\section{Limits and scaling of linear stochastic lag}

\subsection{Premises and dimensionless groups}

Photoelectrons are generated at mean rate $\phi$ during an exposure $T$. Their number $A_k$ in frame $k$ is Poisson distributed with mean $S=\phi T$, independently from frame to frame. A transfer pulse of length $t_{\mathrm T}$ follows, and all photocharge of the frame is present before it starts. During the pulse each electron leaves the photodiode at the constant rate $1/\tau$, independently of all others. Electrons that stay are added to the next frame. There is no other gain or loss of charge, no capacity limit and no readout noise. Charge is counted in electrons.

The four quantities $\phi,T,t_{\mathrm T},\tau$ contain one dimension, time, and so form three groups: $S=\phi T$, $x=t_{\mathrm T}/\tau$ and $T/\tau$. The last drops out because electrons leave during the pulse alone. The survival probability $P$ obeys $\mathrm dP/\mathrm dt=-P/\tau$, so the retention probability per frame is
\begin{equation}
\varepsilon=\exp(-x),\qquad 0<\varepsilon<1 .
\label{eq:lag-eps}
\end{equation}

\subsection{Independence of the frames}

Let $N_k$ be the charge before transfer, $Q_k$ the output and $R_k=N_k-Q_k$ the residue. If $N_k$ is Poisson with mean $\mu_k$, binomial splitting gives the joint generating function
\begin{equation}
\begin{aligned}
\langle z^{Q_k}w^{R_k}\rangle
&=\exp\{\mu_k[(1-\varepsilon)z+\varepsilon w-1]\}\\
&=\exp[\mu_k(1-\varepsilon)(z-1)]\,\exp[\mu_k\varepsilon(w-1)] .
\end{aligned}
\label{eq:lag-split}
\end{equation}
It factorises, so $Q_k$ and $R_k$ are independent Poisson variables. Start from an empty photodiode. The next charge, $N_{k+1}=R_k+A_{k+1}$, is again Poisson and is independent of $Q_k$. By induction it is independent of all earlier outputs, and hence so is $Q_{k+1}$. This argument also holds when the mean photocharge changes from frame to frame.

For constant $S$ the recursion $\mu_{k+1}=S+\varepsilon\mu_k$ with $\mu_1=S$ gives, in frame $n$,
\begin{equation}
\langle Q_n\rangle=(1-\varepsilon)\mu_n=S(1-\varepsilon^n)=S[1-\exp(-nx)] .
\label{eq:lag-start}
\end{equation}
As $n\to\infty$ the outputs become independent Poisson variables of mean $S$. Their joint distribution no longer contains $\varepsilon$, so steady-state frames carry no information about the retention.

\subsection{Inherited noise and partition noise}

An electron leaves $j$ frames after its generation with probability $p_j=(1-\varepsilon)\varepsilon^j$. For given arrivals, the mean output is $D_k=\sum_{j\ge0}p_jA_{k-j}$. This is also the output of a noiseless deterministic split, which passes on the fraction $1-\varepsilon$ of the charge and treats charge as divisible. Its steady-state covariance at a separation of $m\ge0$ frames is
\begin{equation}
\operatorname{Cov}(D_k,D_{k+m})=S\sum_{j\ge0}p_jp_{j+m}
=S\,\varepsilon^m\,\frac{1-\varepsilon}{1+\varepsilon}
=S\exp(-mx)\tanh\frac{x}{2} .
\label{eq:lag-det}
\end{equation}

The random split adds partition noise. Its variance is
\begin{equation}
S\sum_{j\ge0}p_j(1-p_j)=\frac{2\varepsilon}{1+\varepsilon}\,S
=S\left(1-\tanh\frac{x}{2}\right),
\label{eq:lag-part}
\end{equation}
which restores the total to $S$. For $m\ge1$ one electron cannot leave in two different frames, so partition contributes the covariance $-S\sum_j p_jp_{j+m}$. This cancels Eq.~\eqref{eq:lag-det} term by term.

\subsection{Regimes of the transfer time}

For a short pulse, $x\ll1$, expansion of the hyperbolic tangent and of the stored mean $\mu_\infty=S/(1-\varepsilon)$ gives
\begin{equation}
\frac{\operatorname{Var}D}{S}=\frac{x}{2}-\frac{x^3}{24}+\dots,\qquad
\frac{\mu_\infty}{S}=\frac1x+\frac12+\dots .
\label{eq:lag-short}
\end{equation}
The inherited variance vanishes while the stored charge diverges, and partition supplies the output noise. For a long pulse, $\varepsilon\ll1$,
\begin{equation}
\frac{\operatorname{Var}D}{S}=1-2\varepsilon+2\varepsilon^2-\dots,\qquad
\frac{\mu_\infty}{S}=1+\varepsilon+\dots .
\label{eq:lag-long}
\end{equation}
The two noise parts are equal when $1-\varepsilon=2\varepsilon$, that is, at
\begin{equation}
\varepsilon=\frac13,\qquad x=\ln3 .
\label{eq:lag-cross}
\end{equation}
Partition dominates below this $x$ and inherited noise above it, whatever the value of $S$.

The crossover of Eq.~\eqref{eq:lag-cross} is where the curves of inherited and partition variance meet, both plotted in steady state as fractions of $S$ against $x$. Each part supplies half of the output variance there. On either side, what one part loses the other gains, so that the total stays at $S$.

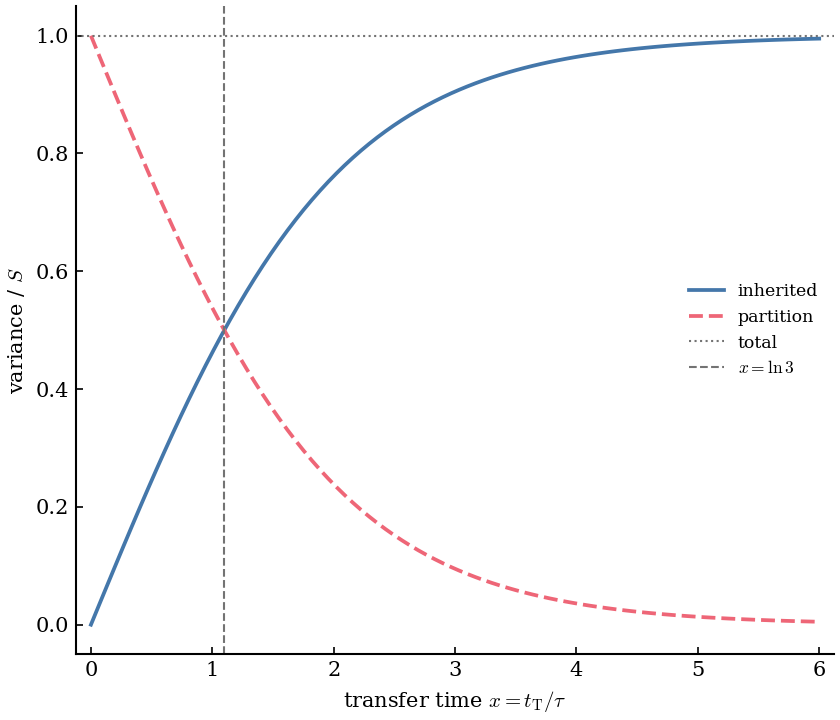

\subsection{Regimes of the frame number}

Equation~\eqref{eq:lag-start} depends on $n$ and $x$ through $nx$. For $nx\ll1$ the mean output is $S\,nx(1-nx/2+\dots)$; for $nx\gg1$ it is $S$ less the correction $S\exp(-nx)$. The crossover lies at $n\sim1/x$. The limits do not commute: $x\to0$ at fixed $n$ gives no output, whereas $n\to\infty$ at fixed $x$ gives the mean $S$.

The average of $M$ successive steady-state frames has variance $S/M$ for the random split. For the deterministic split, summing Eq.~\eqref{eq:lag-det} over all pairs of frames gives $(S/M)\,g$ with
\begin{equation}
g(M,x)=1-\frac{1-\exp(-Mx)}{M\sinh x} .
\label{eq:lag-avg}
\end{equation}
At fixed $M$ and small $x$,
\begin{equation}
g=\frac{Mx}{2}-\frac{(M^2-1)x^2}{6}+\dots,
\label{eq:lag-avg-small}
\end{equation}
and for $Mx\gg1$, $g\simeq1-1/(M\sinh x)$. If $x\to0$ at fixed $u=Mx$, then $g\to1-[1-\exp(-u)]/u$. The leading small-$u$ form $u/2$ reaches the large-$u$ limit 1 at $u=2$, which places the crossover at $M=2/x$. Long averages therefore remove the difference between the two splits, while single frames show it in full.

\subsection{Regimes of the signal}

The ratios $\operatorname{Var}Q/S$ and $\operatorname{Var}D/S$ do not depend on $S$. The signal does set the relative width of the output, $S^{-1/2}$, and the probability of a non-empty frame, $1-\exp(-S)$. The latter is $S-S^2/2+\dots$ for $S\ll1$ and approaches 1 with the correction $-\exp(-S)$ for $S\gg1$. Both changes of regime lie at $S\sim1$.

Lag becomes visible in the mean when the light is switched off after steady state. The residue is Poisson with mean $\varepsilon S/(1-\varepsilon)$, so the $m$-th dark frame has mean $\varepsilon^mS$. The first dark frame contains at least one electron with probability
\begin{equation}
P_1=1-\exp(-\varepsilon S)=
\begin{cases}
\varepsilon S-(\varepsilon S)^2/2+\dots, & \varepsilon S\ll1,\\
1-\exp(-\varepsilon S)\to1, & \varepsilon S\gg1 .
\end{cases}
\label{eq:lag-dark}
\end{equation}
The crossover $\varepsilon S=1$ lies at $x=\ln S$ and exists for $S>1$. For $S=3$ it coincides with the noise crossover of Eq.~\eqref{eq:lag-cross}.

\subsection{Numbers for a low-light pixel}

Take a mean of 3 electrons per frame, an assumed pulse length of 500 ns and an assumed escape time of 200 ns. Then $x=$ 2.50 and $\varepsilon=$ 0.0821. The mean charge before transfer is 3.27 electrons. The random split gives an output variance of 3, in electrons squared. Of this, 2.54 is inherited and 0.455 is partition noise, so the model pixel lies on the inherited-noise side of the crossover. The deterministic split would have a correlation coefficient of 0.0821 between adjacent frames; the random split has zero.

After the light is switched off, the first dark frame has a mean of 0.246 electrons and $P_1=$ 0.218. For an average of 10 frames, $g=$ 0.983. The table compares this pixel with two further assumed values of $x$ at the same signal; variances are in electrons squared.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $\varepsilon$ & inherited variance & partition variance & $P_1$\\
\hline
0.2 & 0.819 & 0.299 & 2.70 & 0.914\\
2.50 & 0.0821 & 2.54 & 0.455 & 0.218\\
6 & 0.00248 & 2.99 & 0.0148 & 0.00741\\
\hline
\end{tabular}
\end{center}

In each row the two variances add up to $S$: the transfer time moves noise between the two parts and leaves the steady-state output distribution unchanged.